# High-spin to low-spin splitting and its dependence on exact exchange

## Conventions and claims

I take $N$ electrons in a d shell with one radial function $R(r)$. An octahedral field puts the $e_g$ orbitals ($z^2$, $x^2-y^2$) an energy $10Dq$ above the $t_{2g}$ orbitals ($xy$, $yz$, $zx$). I omit spin–orbit coupling and mixing between configurations, and I write formulas in Hartree atomic units. The Slater integrals $F^k$ and the Racah parameters $A,B,C$ are defined by

$$F^k=\iint \frac{r_<^k}{r_>^{k+1}}\,R^2(r_1)R^2(r_2)\,r_1^2r_2^2\,dr_1\,dr_2,$$

$$F^0=A+\tfrac75C,\qquad F^2=49B+7C,\qquad F^4=\tfrac{63}{5}C.$$

The high-spin (HS) and low-spin (LS) states share these parameters and $10Dq$. A $\Delta$ before a quantity means HS minus LS, so $\Delta E>0$ puts low spin lower. In each configuration used below, the determinants of largest spin projection span a single cubic term, so any one of them has the energy of that term.

My first claim is that for d⁶

$$\Delta E=E({}^5T_{2g})-E({}^1A_{1g})=2(10Dq)-5B-8C. \tag{1}$$

The second concerns a hybrid functional at fixed nuclei, with a fraction $a$ of exact (Fock) exchange:

$$E_a[\varphi]=E_0[\varphi]+a\,W[\varphi],\qquad W=E_x^{\rm HF}-E_x^{\rm DFA}. \tag{2}$$

Here $E_0$ is the parent semilocal density-functional approximation (DFA) and $\varphi$ stands for the occupied spin orbitals. For the spin state $s$, let $E_s(a)$ be the self-consistent energy and $W_s(a)$ the value of $W$ on its orbitals. I claim

$$\frac{d\,\Delta E}{da}=W_{\rm HS}(a)-W_{\rm LS}(a)=\Delta\!\left(E_x^{\rm HF}-E_x^{\rm DFA}\right). \tag{3}$$

## Route 1: orbital integrals and stationarity

### The splitting

By the Slater–Condon rules, two electrons in real orbitals $i,j$ contribute $J_{ij}=(ii|jj)$, less $K_{ij}=(ij|ij)$ if their spins are parallel. The multipole expansion of $1/r_{12}$ in real spherical harmonics gives

$$(ij|lm)=\sum_{k=0,2,4}\frac{4\pi F^k}{2k+1}\sum_q\langle i|Y_{kq}|j\rangle\langle l|Y_{kq}|m\rangle .$$

For $z^2$ the averages of the Legendre polynomials $P_2$ and $P_4$ are both $2/7$, so

$$J_{ii}=F^0+\tfrac{4}{49}(F^2+F^4)=A+4B+3C\equiv J_0 .$$

The other four orbitals give the same $J_0$. With $f_2=F^2/49=B+C/7$ and $f_4=F^4/441=C/35$, the angular integrals for the ten distinct pairs are:

| Pair | $J_{ij}$ | $K_{ij}$ |
|---|---|---|
| two $t_{2g}$; $yz$ or $zx$ with $x^2-y^2$ | $F^0-2f_2-4f_4$ | $3f_2+20f_4=3B+C$ |
| $xy$ or $x^2-y^2$ with $z^2$ | $F^0-4f_2+6f_4$ | $4f_2+15f_4=4B+C$ |
| $yz$ or $zx$ with $z^2$ | $F^0+2f_2-24f_4$ | $f_2+30f_4=B+C$ |
| $xy$ with $x^2-y^2$ | $F^0+4f_2-34f_4$ | $35f_4=C$ |

Every row obeys $J_{ij}=J_0-2K_{ij}$. I can therefore charge $J_0$ to each electron pair and, for electrons in different orbitals, subtract $2K_{ij}$ for antiparallel spins or $3K_{ij}$ for parallel spins. Two half-filled orbitals with parallel spins then subtract $3K_{ij}$, a full and a half-filled orbital $5K_{ij}$, and two full orbitals $10K_{ij}$.

I write $K_t=3B+C$ for a $t_{2g}$ pair. The ten exchange integrals sum to $K_\Sigma=25B+10C$, and the four that involve any one orbital sum to $K_1=10B+4C$. The three that join either $e_g$ orbital to the $t_{2g}$ set sum to $6B+3C$. Counting gives:

| $N$ | State | Repulsion energy |
|---|---|---|
| 4 | HS ${}^5E_g$, $t_{2g}^3e_g^1$ | $6J_0-3(K_\Sigma-K_1)=6A-21B$ |
| 4 | LS ${}^3T_{1g}$, $t_{2g}^4$ | $6J_0-13K_t=6A-15B+5C$ |
| 5 | HS ${}^6A_{1g}$, $t_{2g}^3e_g^2$ | $10J_0-3K_\Sigma=10A-35B$ |
| 5 | LS ${}^2T_{2g}$, $t_{2g}^5$ | $10J_0-20K_t=10A-20B+10C$ |
| 6 | HS ${}^5T_{2g}$, $t_{2g}^4e_g^2$ | $15J_0-3K_\Sigma-2K_1=15A-35B+7C$ |
| 6 | LS ${}^1A_{1g}$, $t_{2g}^6$ | $15J_0-30K_t=15A-30B+15C$ |
| 7 | HS ${}^4T_{1g}$, $t_{2g}^5e_g^2$ | $21J_0-3K_\Sigma-4K_1-3K_t=21A-40B+14C$ |
| 7 | LS ${}^2E_g$, $t_{2g}^6e_g^1$ | $21J_0-30K_t-5(6B+3C)=21A-36B+18C$ |

For d⁶ the repulsions differ by $-5B-8C$ and the HS state has two more $e_g$ electrons, which proves (1). The number of promoted electrons is two for d⁵ and one for d⁴ and d⁷. Setting $\Delta E=0$ gives the crossover fields

$$10Dq=\begin{cases}6B+5C & \mathrm d^4\\ \tfrac{15}{2}B+5C & \mathrm d^5\\ \tfrac52B+4C & \mathrm d^6\\ 4B+4C & \mathrm d^7.\end{cases} \tag{4}$$

To isolate the Fock exchange for d⁶, I subtract the Hartree energy $\frac12\sum_{ij}n_in_jJ_{ij}$, where $n_i$ are the orbital occupations. Each row of $J_{ij}$ sums to $5J_0-2K_1=5A+7C$. The Hartree energy is then $\frac12[7(5A+7C)+J_0]=18A+2B+26C$ for HS and $18J_0-24K_t=18A+30C$ for LS. Removing their difference $2B-4C$ from $-5B-8C$ leaves

$$\Delta E_x^{\rm HF}=-7B-4C. \tag{5}$$

### The dependence on $a$

I now let the orbitals relax. Self-consistency makes (2) stationary under the constraints $\langle\varphi_i|\varphi_j\rangle=\delta_{ij}$:

$$\frac{\delta E_a}{\delta\varphi_i^*}=\sum_j\mu_{ji}\varphi_j ,$$

with a Hermitian matrix $\mu$ of Lagrange multipliers. I follow a branch of solutions that is differentiable in $a$. The chain rule gives

$$\frac{dE_s}{da}=W_s+\sum_i\left(\Big\langle\frac{d\varphi_i}{da}\Big|\frac{\delta E_a}{\delta\varphi_i^*}\Big\rangle+\text{c.c.}\right)=W_s+\sum_{ij}\mu_{ji}\frac{d}{da}\langle\varphi_i|\varphi_j\rangle .$$

The overlaps are constant, so the last sum vanishes and $dE_s/da=W_s$. Subtracting LS from HS gives (3).

## Route 2: pair angular momentum and variational bounds

### The splitting

Here I use no integral over individual orbitals. The repulsion of two electrons is a rotational scalar, so it is diagonal in their total orbital angular momentum $L$. Even $L$ are spin singlets and odd $L$ are triplets. The Wigner–Eckart theorem for a scalar product of tensors gives the eigenvalues in terms of 6j symbols,

$$\varepsilon_L=F^0+\tfrac{10}{7}(-1)^L\sum_{k=2,4}F^k\begin{Bmatrix}2&2&L\\2&2&k\end{Bmatrix},$$

where $10/7$ is the squared reduced matrix element of $\sqrt{4\pi/(2k+1)}\,Y_k$ in the d shell for both ranks. Explicitly,

$$\varepsilon_0=A+14B+7C,\qquad \varepsilon_1=A+7B,\qquad \varepsilon_2=A-3B+2C,$$

$$\varepsilon_3=A-8B,\qquad \varepsilon_4=A+4B+2C.$$

The repulsion energy of a determinant is the trace of this interaction over its antisymmetric pair states.

**High spin.** The ten pairs of five parallel electrons span $L=1$ and $L=3$, so the half-filled shell has

$$G_5=3\varepsilon_1+7\varepsilon_3=10A-35B .$$

A sixth electron of opposite spin sees a spherical shell. Its repulsion is thus the same in every orbital and equals one fifth of the trace over the 25 orbital products:

$$Z=\tfrac15\sum_L(2L+1)\varepsilon_L=5A+7C .$$

The quintet has $G_5+Z=15A-35B+7C$.

**Low spin.** I apply $\mathbf l=-i\,\mathbf r\times\nabla$ to $yz,zx,xy$ and drop the $e_g$ components. The resulting matrices are minus those of $\mathbf l$ on $x,y,z$. A $t_{2g}$ pair therefore carries an effective angular momentum $\Lambda=0,1,2$, and the two minus signs cancel in $\mathbf l_1\cdot\mathbf l_2$:

$$\langle\mathbf l_1\cdot\mathbf l_2\rangle=\tfrac12[\Lambda(\Lambda+1)-4],\qquad \langle\mathbf L^2\rangle=12+2\langle\mathbf l_1\cdot\mathbf l_2\rangle=8+\Lambda(\Lambda+1).$$

Exchange symmetry and cubic symmetry restrict each pair state to two values of $L$. Normalisation and $\langle\mathbf L^2\rangle$ then fix the two weights, and with them the pair energy $v_\Lambda$:

| $\Lambda$ | Terms | $L$ | $\langle\mathbf L^2\rangle$ | $v_\Lambda$ |
|---|---|---|---|---|
| 0 | ${}^1A_{1g}$ | 0, 4 | 8 | $\frac35\varepsilon_0+\frac25\varepsilon_4=A+10B+5C$ |
| 1 | ${}^3T_{1g}$ | 1, 3 | 10 | $\frac15\varepsilon_1+\frac45\varepsilon_3=A-5B$ |
| 2 | ${}^1E_g$, ${}^1T_{2g}$ | 2, 4 | 14 | $\frac37\varepsilon_2+\frac47\varepsilon_4=A+B+2C$ |

The closed $t_{2g}$ shell contains each of these 15 pair states once, so

$$G_6=v_0+9v_1+5v_2=15A-30B+15C .$$

Adding the field energy of two promoted electrons gives $\Delta E=2(10Dq)+G_5+Z-G_6$, which is (1).

**Other fillings.** Removing one electron costs the half-filled shell $2G_5/5$ of its repulsion and the closed $t_{2g}$ shell $G_6/3$, since the electrons within each are equivalent.

- For d⁵, HS has $G_5$ and LS has $2G_6/3$.
- For d⁴, HS has $3G_5/5$. For LS I remove two parallel electrons from $t_{2g}^6$ and restore their pair, which was subtracted twice. This leaves $G_6/3+v_1$.
- For d⁷, HS has $G_5+2Z+v_1$. For LS I note that an electron in the full d shell feels $2G_5/5+Z$. A $t_{2g}$ electron owes $G_6/3$ of this to its own subshell and the rest to the four $e_g$ electrons. One $e_g$ electron therefore adds $\frac64(2G_5/5+Z-G_6/3)=6A-6B+3C$ to $G_6$.

The differences reproduce all four crossover fields in (4).

### The dependence on $a$

I take $E_s(a)$ to be the minimum of (2) over a set of determinants that has the spin projection of $s$ and does not depend on $a$. For $b>a$, I use the minimiser at each fraction as a trial state at the other:

$$E_s(b)\le E_s(a)+(b-a)W_s(a),\qquad E_s(a)\le E_s(b)-(b-a)W_s(b).$$

Together these give

$$W_s(b)\le\frac{E_s(b)-E_s(a)}{b-a}\le W_s(a).$$

Hence $W_s$ cannot increase with $a$, and $E_s$, a minimum of linear functions, is concave. Subtracting the LS bounds from the HS bounds yields

$$W_{\rm HS}(b)-W_{\rm LS}(a)\le\frac{\Delta E(b)-\Delta E(a)}{b-a}\le W_{\rm HS}(a)-W_{\rm LS}(b). \tag{6}$$

Where both $W_s$ are continuous, the limit $b\to a$ gives (3).

By monotonicity, the slope anywhere between $a$ and $b$ lies in the window (6). Its width is the sum of the drops of $W_{\rm HS}$ and $W_{\rm LS}$, which come from orbital relaxation. With frozen orbitals the width is zero and $\Delta E$ is linear in $a$.

## The sign of the slope

Equation (3) leaves the sign open, and I show this with one model of each sign.

### A covalent octahedron

I model the low-spin Fe²⁺ site of pyrite, FeS₂, as an ideal octahedron of sulfur ligands with assumed parameters, so the numbers belong to the model and not to the mineral. Each $e_g$ spin orbital couples with strength $\tau$ to its own filled ligand orbital, which lies $\eta$ lower. The $t_{2g}$ orbitals do not mix.

If the $e_g$ spin orbital is occupied, both levels are full and mixing gains nothing. If it is empty, the two levels share one electron, with weight $\nu$ on the metal. I take the Fock self-exchange of that weight to be $-U\nu^2/2$ and assume that the DFA gives $-U\nu/2$, which agrees at $\nu=0$ and $1$. I also assume that without mixing (1) holds for every $a$, with a bare field $10Dq_0$. Taking the two-level energy for $E_0$, each shared electron contributes

$$g(a)=\min_\nu\left[\eta\nu-2\tau\sqrt{\nu(1-\nu)}+\tfrac12aU\nu(1-\nu)\right].$$

The minimum satisfies

$$\eta-\frac{\tau(1-2\nu)}{\sqrt{\nu(1-\nu)}}+\tfrac12aU(1-2\nu)=0 .$$

The second derivative of the bracket is $\kappa=\frac12\tau[\nu(1-\nu)]^{-3/2}-aU\ge4\tau-aU$, so the minimum is unique for $aU<4\tau$.

LS has four empty $e_g$ spin orbitals and HS has two. Equation (1) therefore holds with $10Dq=10Dq_0-g(a)$, and $W_{\rm LS}=2W_{\rm HS}=2U\nu(1-\nu)$ up to a common constant that I drop. Differentiating the minimum condition gives $d\nu/da=-U(1-2\nu)/(2\kappa)$, so

$$\frac{d\,\Delta E}{da}=-U\nu(1-\nu),\qquad \frac{d^2\Delta E}{da^2}=\frac{U^2(1-2\nu)^2}{2\kappa}.$$

For $U>0$ exact exchange favours high spin here, because it penalises shared electrons and LS has twice as many.

I assume $B$ = 0.08 eV, $C$ = 0.35 eV, $10Dq_0$ = 0.5 eV, $\eta$ = 2 eV, $\tau$ = 2.5 eV and $U$ = 8 eV. The crossover field (4) is then 1.60 eV.

| $a$ | $\nu$ | $10Dq$ (eV) | $\Delta E$ (eV) | $d\Delta E/da$ (eV) |
|---|---|---|---|---|
| 0 | 0.314 | 2.19 | 1.19 | -1.72 |
| 1/4 | 0.281 | 1.98 | 0.77 | -1.62 |
| 1/2 | 0.240 | 1.79 | 0.38 | -1.46 |
| 1 | 0.155 | 1.48 | -0.25 | -1.05 |

Between $a=0$ and $1/4$ the magnitude of the slope falls by 6.3 %. The chord slope there is -1.67 eV, inside the window (6), which runs from -1.83 to -1.51 eV. The model is low spin up to $a$ = 0.78 and high spin from there to $a=1$.

The fraction $a$ of exact exchange runs from 0 to 1 in the plot of $\Delta E$, with $\eta$ = 2 eV, $\tau$ = 2.5 eV, $U$ = 8 eV and the other parameters fixed as above. Freezing the orbitals at $a=0$ gives a straight line of slope -1.72 eV, and the relaxed curve bends above it because the shared weight $\nu$ falls as $a$ grows. Relaxation thus moves the spin crossover from $a$ = 0.69 to 0.78.

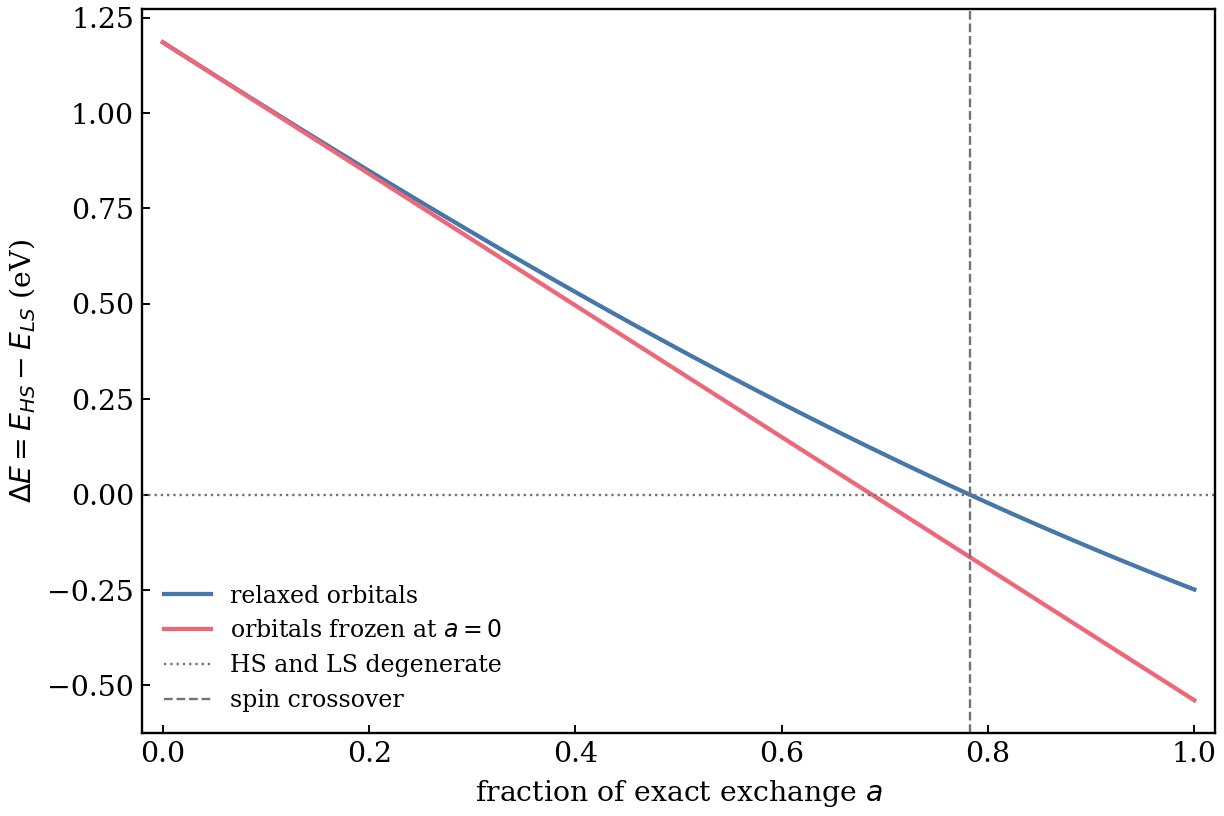

### A frozen, bare d shell

I now take six d electrons without core or ligands, with the frozen radial function $R\propto r^2e^{-\zeta r}$ and local spin-density exchange as the DFA. Substituting $v=r_</r_>$ in the Slater integrals gives

$$F^k=\frac{4\cdot12!}{(6!)^2}\,\zeta\int_0^1\frac{v^{6+k}\,dv}{(1+v)^{13}},$$

and (5) becomes $\Delta E_x^{\rm HF}/\zeta$ = −0.0406.

I write the spin densities as $R^2\rho_\sigma/4\pi$ and denote averages over the unit sphere by angle brackets. The local exchange energy is

$$E_x^{\rm DFA}=-\Gamma\sum_\sigma\langle\rho_\sigma^{4/3}\rangle,\qquad \Gamma=\frac34\left(\frac{3}{2\pi^2}\right)^{1/3}\int R^{8/3}r^2\,dr,$$

with $\Gamma/\zeta$ = 0.112. For HS, $\rho_\uparrow=5$ and $\rho_\downarrow=15x^2y^2$, and the sum of averages is 9.79.

For LS both spins have $\rho=15(x^2y^2+y^2z^2+z^2x^2)$, with $\langle\rho\rangle=3$ and $\langle\rho^2\rangle=75/7$. Hölder's inequality, $\langle\rho^{4/3}\rangle\le\langle\rho\rangle^{2/3}\langle\rho^2\rangle^{1/3}$, bounds the sum by 9.17. Hence $\Delta E_x^{\rm DFA}/\zeta$ is at most −0.0698, and the slope (3) divided by $\zeta$ is at least 0.029. This is positive, so in the bare shell exact exchange favours low spin.

## What each route assumes

**Both routes.** Equations (1), (4) and (5) assume one radial function and one cubic field for both spin states, the rotationally invariant repulsion $1/r_{12}$, and neither spin–orbit coupling nor configuration mixing. They compare diagonal elements of the Hamiltonian at one geometry. Equation (3) needs none of these ligand-field premises. It assumes the linear form (2) and fixed nuclei, with $W$ evaluated on each state's own self-consistent orbitals.

**Route 1.** The splitting rests on the Slater–Condon rules and explicit angular integrals over real orbitals, which also separate the Hartree and Fock parts. The slope rests on stationarity along a differentiable branch of solutions. That branch need not be a minimum, so the argument covers saddle points and higher self-consistent solutions too.

**Route 2.** The splitting rests on rotational invariance and on each $t_{2g}$ pair state containing just two values of $L$, so that one moment fixes the weights. The slope rests on an attained minimum within each spin sector, over a set independent of $a$. The bounds (6) need no derivative of the orbitals and survive a jump from one minimiser to another. Passing from (6) to (3) requires $W_{\rm HS}$ and $W_{\rm LS}$ to be continuous at that $a$.

**The sign and the linearity.** Neither route supplies these. Raising $a$ favours high spin where $W_{\rm LS}>W_{\rm HS}$, and the slope is constant to within the width of the window (6). In the covalent octahedron that inequality follows from the assumed DFA self-exchange, linear in $\nu$, together with the assumption that the unmixed splitting does not depend on $a$.